\section*{The thin-film limit of magnetostatics}

A magnetic element on a chip carries a long-range magnetostatic energy. The seven problems below show how this energy becomes a local anisotropy when the element is thin, bound what is left over, and apply the result to an Fe monolayer island.

\paragraph{Conventions.} SI units are used. The element is a square plate of side $L$ and thickness $t$, with $0<z<t$ and area $A=L^2$. Its magnetisation is $\mathbf M=M_s\mathbf m$, where $\mathbf m$ depends on the lateral position $\mathbf x=(x,y)$ and not on $z$. Inside the plate $|\mathbf m|=1$, and outside $\mathbf m=0$. No free current flows, so $\mathbf H=-\nabla\varphi$ and $\nabla^2\varphi=\nabla\cdot\mathbf M$. The magnetostatic energy is
\begin{equation}
E=\frac{\mu_0}{2}\int|\mathbf H|^2\,dV=-\frac{\mu_0}{2}\int\mathbf M\cdot\mathbf H\,dV .
\end{equation}
Lateral Fourier transforms are $\hat f(\mathbf k)=\int f(\mathbf x)e^{-i\mathbf k\cdot\mathbf x}d^2x$, with $k=|\mathbf k|$ and $\mathbf n=\mathbf k/k$. Parseval's theorem reads $\int|f|^2d^2x=\int|\hat f|^2d^2k/(2\pi)^2$. The in-plane part of $\mathbf m$ is $\mathbf m_\parallel$, and $\langle\cdot\rangle$ is the average over the plate area. The reduced energy density is
\begin{equation}
e=\frac{E}{\tfrac12\mu_0M_s^2\,At}.
\end{equation}

\section*{Problem 1: energy of each lateral wave}

Express $E$ through $\hat m_z$ and $\hat{\mathbf m}_\parallel$.

\paragraph{Solution.} The lateral transform turns the potential equation into
\begin{equation}
\hat\varphi''-k^2\hat\varphi=M_s\left\{i\mathbf k\cdot\hat{\mathbf m}_\parallel+\hat m_z\,[\delta(z)-\delta(z-t)]\right\},
\end{equation}
where the first term on the right acts for $0<z<t$. It contains the volume charges and also the charges on the side faces, because $\mathbf m$ drops to zero there. The delta functions are the charges on the bottom and top faces.

The decaying solution of $G_k''-k^2G_k=\delta(z)$ is $G_k=-e^{-k|z|}/(2k)$. Inside the plate this gives
\begin{equation}
\hat\varphi=-\frac{M_s}{2k}\left\{i\mathbf k\cdot\hat{\mathbf m}_\parallel\int_0^te^{-k|z-z'|}dz'+\hat m_z\left[e^{-kz}-e^{-k(t-z)}\right]\right\}.
\end{equation}
The energy follows from $-\mathbf M\cdot\mathbf H=\mathbf M\cdot\nabla\varphi$. Two thickness integrals are needed:
\begin{equation}
\int_0^t\!\!\int_0^te^{-k|z-z'|}dz\,dz'=\frac{2(kt-1+e^{-kt})}{k^2},
\end{equation}
\begin{equation}
-\frac1{2k}\Big[e^{-kz}-e^{-k(t-z)}\Big]_{z=0}^{z=t}=\frac{1-e^{-kt}}{k}.
\end{equation}
The cross terms between $\hat m_z$ and $\hat{\mathbf m}_\parallel$ vanish, since $e^{-kz}$ and $e^{-k(t-z)}$ have equal integrals over the thickness. With
\begin{equation}
g(q)=\frac{1-e^{-q}}{q}
\end{equation}
the result is
\begin{equation}
E=\frac{\mu_0M_s^2t}{2}\int\frac{d^2k}{(2\pi)^2}\left\{g(kt)\,|\hat m_z|^2+[1-g(kt)]\,|\mathbf n\cdot\hat{\mathbf m}_\parallel|^2\right\}.
\end{equation}
The function $g$ therefore divides the cost between the two kinds of charge. Waves much longer than the thickness have $g$ near 1 and pay for $m_z$.

\section*{Problem 2: the local limit}

Keep the profile fixed in units of the width, $\mathbf m(\mathbf x)=\mathbf p(\mathbf x/L)$, and let $t/L\to0$. Find the limit of $e$.

\paragraph{Solution.} Put $\boldsymbol\kappa=L\mathbf k$, so that $kt=\kappa t/L$. The transform of the fixed profile $\mathbf p$ does not change during the limit. At each $\boldsymbol\kappa$ the factor $g(\kappa t/L)$ tends to 1, since $g(q)\to1$ as $q\to0$.

Both $g$ and $1-g$ lie between 0 and 1. The integrand is thus bounded by $|\hat{\mathbf p}|^2$, whose integral is finite by Parseval's theorem. Dominated convergence allows the limit to be taken under the integral:
\begin{equation}
e\to\frac1A\int\frac{d^2k}{(2\pi)^2}|\hat m_z|^2=\langle m_z^2\rangle .
\end{equation}
In physical units,
\begin{equation}
\boxed{\;\frac{E}{At}\;\to\;\frac{\mu_0M_s^2}{2}\,\langle m_z^2\rangle\;}
\end{equation}
The energy has become a sum of independent contributions from each point of the film. It has the form of an easy-plane anisotropy with constant $\mu_0M_s^2/2$.

\section*{Problem 3: the remainder in real space}

The deviation from the limit contains integrals of $(1-g)|\hat f|^2$, with $f$ a component of $\mathbf m$. Write such an integral through differences of $f$ between two points.

\paragraph{Solution.} Start from $g(kt)=t^{-1}\int_0^te^{-kz}dz$. The function of $\mathbf r$ whose lateral transform is $e^{-kz}$ is $z/[2\pi(r^2+z^2)^{3/2}]$. Averaging it over $z$ gives the kernel that belongs to $g(kt)$:
\begin{equation}
G(r)=\frac1{2\pi t}\left[\frac1r-\frac1{\sqrt{r^2+t^2}}\right].
\end{equation}
It is positive, and $\int G\,d^2r=g(0)=1$. Hence
\begin{equation}
1-g(kt)=\int G(r)\,[1-\cos(\mathbf k\cdot\mathbf r)]\,d^2r .
\end{equation}
Parseval's theorem, applied to $f(\mathbf x+\mathbf r)-f(\mathbf x)$, gives
\begin{equation}
D_f(\mathbf r)=\int|f(\mathbf x+\mathbf r)-f(\mathbf x)|^2d^2x=\int\frac{d^2k}{(2\pi)^2}\,2[1-\cos(\mathbf k\cdot\mathbf r)]\,|\hat f|^2 .
\end{equation}
Combining the two,
\begin{equation}
\int\frac{d^2k}{(2\pi)^2}[1-g(kt)]\,|\hat f|^2=\frac12\int G(r)\,D_f(\mathbf r)\,d^2r .
\end{equation}
A jump of $f$ at the plate edge and a slow variation inside now enter through the same quantity $D_f$.

\section*{Problem 4: size of the correction}

Let the magnetisation vary on the scale of the width: $|\mathbf m(\mathbf x)-\mathbf m(\mathbf x')|\le c\,|\mathbf x-\mathbf x'|/L$ for any two points of the plate, with a fixed number $c$. Bound $|e-\langle m_z^2\rangle|$.

\paragraph{Solution.} Problem 1 gives
\begin{equation}
e-\langle m_z^2\rangle=\frac1A\int\frac{d^2k}{(2\pi)^2}(1-g)\left\{|\mathbf n\cdot\hat{\mathbf m}_\parallel|^2-|\hat m_z|^2\right\}.
\end{equation}
The magnitude of the bracket is at most $|\hat{\mathbf m}|^2$. With $D$ the sum of $D_f$ over the three components, Problem 3 yields
\begin{equation}
|e-\langle m_z^2\rangle|\le\frac1{2A}\int G(r)\,D(\mathbf r)\,d^2r .
\end{equation}
Three contributions to $D$ are bounded separately.

\emph{Edge, $r<L$.} If one of the points $\mathbf x$, $\mathbf x+\mathbf r$ lies in the plate and the other outside, the squared difference is 1. Such $\mathbf x$ cover an area of at most $2L(|r_x|+|r_y|)\le2\sqrt2\,Lr$. Since $2\pi rG=t^{-1}(1-r/\sqrt{r^2+t^2})$, the integral needed is
\begin{equation}
\int_0^L\left(r-\frac{r^2}{\sqrt{r^2+t^2}}\right)dr=\frac{L^2-L\sqrt{L^2+t^2}}2+\frac{t^2}2\,\mathrm{arsinh}\frac Lt\le\frac{t^2}2\,\mathrm{arsinh}\frac Lt .
\end{equation}
The contribution to the bound is at most $(t/L)\,\mathrm{arsinh}(L/t)/\sqrt2$.

\emph{Interior, $r<L$.} If both points lie in the plate, the squared difference is at most $c^2r^2/L^2$, and the integral over the plate is at most $c^2r^2$. With $1-r/\sqrt{r^2+t^2}\le t^2/(2r^2)$ the contribution is at most $c^2t/(4L)$.

\emph{Long distances, $r>L$.} Here $D\le4A$, and
\begin{equation}
\int_{r>L}G\,d^2r=\frac{\sqrt{L^2+t^2}-L}t\le\frac t{2L}.
\end{equation}
The contribution is at most $t/L$.

The sum is
\begin{equation}
\boxed{\;|e-\langle m_z^2\rangle|\le\frac tL\left[1+\frac{c^2}4+\frac1{\sqrt2}\,\mathrm{arsinh}\frac Lt\right]\;}
\end{equation}
Because $\mathrm{arsinh}(L/t)$ grows as $\ln(2L/t)$, the correction is at most of order $(t/L)\ln(L/t)$. The logarithm stems from the edge. The smooth variation inside the plate, which includes the volume charges, adds a term of order $t/L$.

\section*{Problem 5: the logarithm is really there}

For uniform $\mathbf m$ the reduced energy is $e=N_x(m_x^2+m_y^2)+N_zm_z^2$, with demagnetising factors averaged over the plate. Find them for the square plate to leading order in $p=t/L$.

\paragraph{Solution.} Let $f$ equal 1 in the plate and 0 outside. Problem 1 gives $N_z=A^{-1}\int g|\hat f|^2d^2k/(2\pi)^2$. It also gives $N_x$, with weight $(1-g)n_x^2$ in place of $g$. The square is unchanged when $x$ and $y$ are exchanged, so $n_x^2$ may be replaced by $1/2$. Therefore
\begin{equation}
N_x=N_y=\frac{1-N_z}2 .
\end{equation}
In real space $N_z$ is the integral of $G$ times the overlap of the plate with its shifted copy, divided by $A$. That overlap fraction is $(1-|r_x|/L)(1-|r_y|/L)$ for $|r_x|,|r_y|<L$. Use polar coordinates, eight equal sectors, and $r=t\sinh v$, for which $2\pi rG\,dr=e^{-v}dv$:
\begin{equation}
N_z=\frac4\pi\int_0^{\pi/4}\!\!d\theta\int_0^V\!\!dv\,e^{-v}(1-p\sinh v\cos\theta)(1-p\sinh v\sin\theta),
\end{equation}
with $\sinh V=1/(p\cos\theta)$. For small $p$, $V\simeq\ln[2/(p\cos\theta)]$. Through first order in $p$ the inner integral is
\begin{equation}
1-\frac p2(\cos\theta-\sin\theta)-p(\cos\theta+\sin\theta)\left(\frac V2-\frac14\right).
\end{equation}
The angular integrals from 0 to $\pi/4$ are
\begin{equation}
\int(\cos\theta+\sin\theta)\,d\theta=1,\qquad\int(\cos\theta-\sin\theta)\,d\theta=\sqrt2-1,
\end{equation}
\begin{equation}
-\int(\cos\theta+\sin\theta)\ln\cos\theta\,d\theta=1-\ln(1+\sqrt2).
\end{equation}
Collecting the terms and halving $1-N_z$,
\begin{equation}
N_x\simeq\frac t{\pi L}\left[\ln\frac{2L}t+\sqrt2-\ln(1+\sqrt2)-\frac12\right].
\end{equation}
For in-plane magnetisation the local limit gives zero energy, and the plate has $e=N_x$. The order $(t/L)\ln(L/t)$ found in Problem 4 is thus attained. For perpendicular magnetisation $e=1-2N_x$, so the edge lowers the energy.

Does $N_x$ really follow the logarithm as the plate becomes thinner? The plot shows $N_xL/t$ for the uniformly magnetised square plate against $t/L$ on a logarithmic axis, once from the full integral for $N_z$ and once from the leading-order formula. Towards thin plates the full result merges with the rising straight line of the logarithm, where a correction purely proportional to $t/L$ would stay level; towards the cube, $t=L$, it bends away above the line.

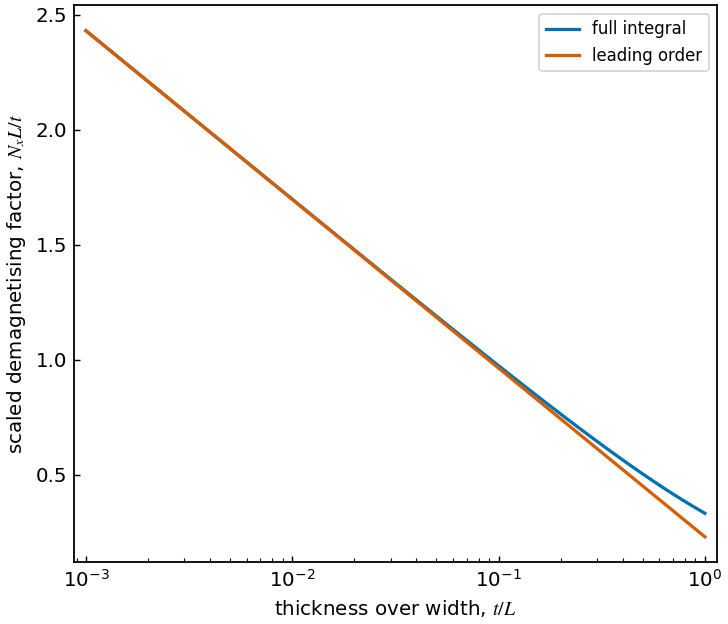

\section*{Problem 6: what is the thickness of a monolayer?}

A monolayer is one plane of atoms. Take equal point moments $\mu\mathbf m$ on an infinite square lattice of spacing $a$, all parallel. Find the thickness $t$ of a uniform slab that has the same moment per area and the same anisotropy.

\paragraph{Solution.} The dipole energy per site, with each pair counted once, is
\begin{equation}
\varepsilon=\frac{\mu_0\mu^2}{8\pi a^3}\sum_{\mathbf l\ne0}\frac{1-3(\mathbf m\cdot\mathbf l)^2/l^2}{l^3},\qquad\mathbf l=(l_x,l_y)\ \text{integer}.
\end{equation}
The fourfold symmetry replaces $(\mathbf m\cdot\mathbf l)^2/l^2$ by $(1-m_z^2)/2$. With $S=\sum_{\mathbf l\ne0}l^{-3}$,
\begin{equation}
\varepsilon=\frac{\mu_0\mu^2S}{8\pi a^3}\left(\frac32m_z^2-\frac12\right).
\end{equation}
Jacobi's two-square theorem factorises the sum:
\begin{equation}
S=4\,\zeta(3/2)\,\beta(3/2),\qquad\beta(3/2)=\sum_{n=0}^\infty\frac{(-1)^n}{(2n+1)^{3/2}}=\frac2{\sqrt\pi}\int_0^\infty\frac{u^2\,du}{\cosh u^2}.
\end{equation}
Its value is 9.0336. The constant $-1/2$ does not depend on direction and exerts no torque.

The slab has $M_st=\mu/a^2$. Its anisotropy per area is
\begin{equation}
K_A=\frac{\mu_0M_s^2t}2=\frac{\mu_0\mu^2}{2a^4t}.
\end{equation}
Equating this with the $m_z^2$ term per area, $3\mu_0\mu^2S/(16\pi a^5)$, gives
\begin{equation}
t=\frac{8\pi}{3S}\,a ,
\end{equation}
which is 0.927 $a$. The distance between neighbouring (001) planes of a body-centred cubic crystal is $a/2$. Using that distance as the thickness, at the same moment per area, would make $K_A$ too large by a factor 1.85 for this dipole lattice.

\section*{Problem 7: an Fe monolayer island}

Model an Fe monolayer island, a square 200 nm wide, by the slab of Problem 6. The assumed lattice spacing is 0.29 nm and the assumed moment is 2.5 Bohr magnetons per atom. Find (a) the local anisotropy, (b) the energy difference between uniform perpendicular and in-plane states, and (c) the energy of a state that turns by half a revolution across the island.

\paragraph{Solution.} (a) The slab thickness is 0.269 nm, so $t/L$ is 0.134\,\%. The moment per area fixes $\mu_0M_s$ at 1.29 T. The local anisotropy is

\begin{center}
$K_A=\mu_0M_s^2t/2$ = 1.78 × 10⁻⁴ J/m$^2$,
\end{center}

or 0.0932 meV per atom. The corresponding energy density $\tfrac12\mu_0M_s^2m_z^2$ acts on the moments as an effective induction
\begin{equation}
\mathbf B_{\rm eff}=-\frac1{M_s}\frac{\partial}{\partial\mathbf m}\left(\frac{\mu_0M_s^2m_z^2}2\right)=-\mu_0M_s\,m_z\,\hat{\mathbf z}.
\end{equation}
In a simulation of the slab this local term takes the place of the long-range field in the thin-film limit.

(b) Problem 5 gives $N_z-N_x=1-3N_x$, hence
\begin{equation}
\Delta E=K_AL^2(1-3N_x).
\end{equation}
Here $3N_x$ is 0.942\,\%, and $\Delta E$ is 43.9 eV. The perpendicular state lies higher. The local limit alone gives 44.3 eV, so the finite width lowers the difference by 0.418 eV.

(c) Take $\mathbf m=(\sin(\pi x/L),0,\cos(\pi x/L))$ for $0<x<L$. Then $\langle m_z^2\rangle=1/2$, and the local limit gives $E=K_AL^2/2$, which is 22.2 eV. Two points a distance $d$ apart differ in angle by at most $\pi d/L$, so $c=\pi$ in Problem 4. The bound then reads
\begin{equation}
|E-K_AL^2/2|\le K_AL^2\,\frac tL\left[1+\frac{\pi^2}4+\frac1{\sqrt2}\,\mathrm{arsinh}\frac Lt\right],
\end{equation}
and its right-hand side is 0.515 eV. For this model island the local anisotropy thus fixes the magnetostatic energy of the turning state to within 2.32\,\% of its local value, without evaluation of a long-range integral.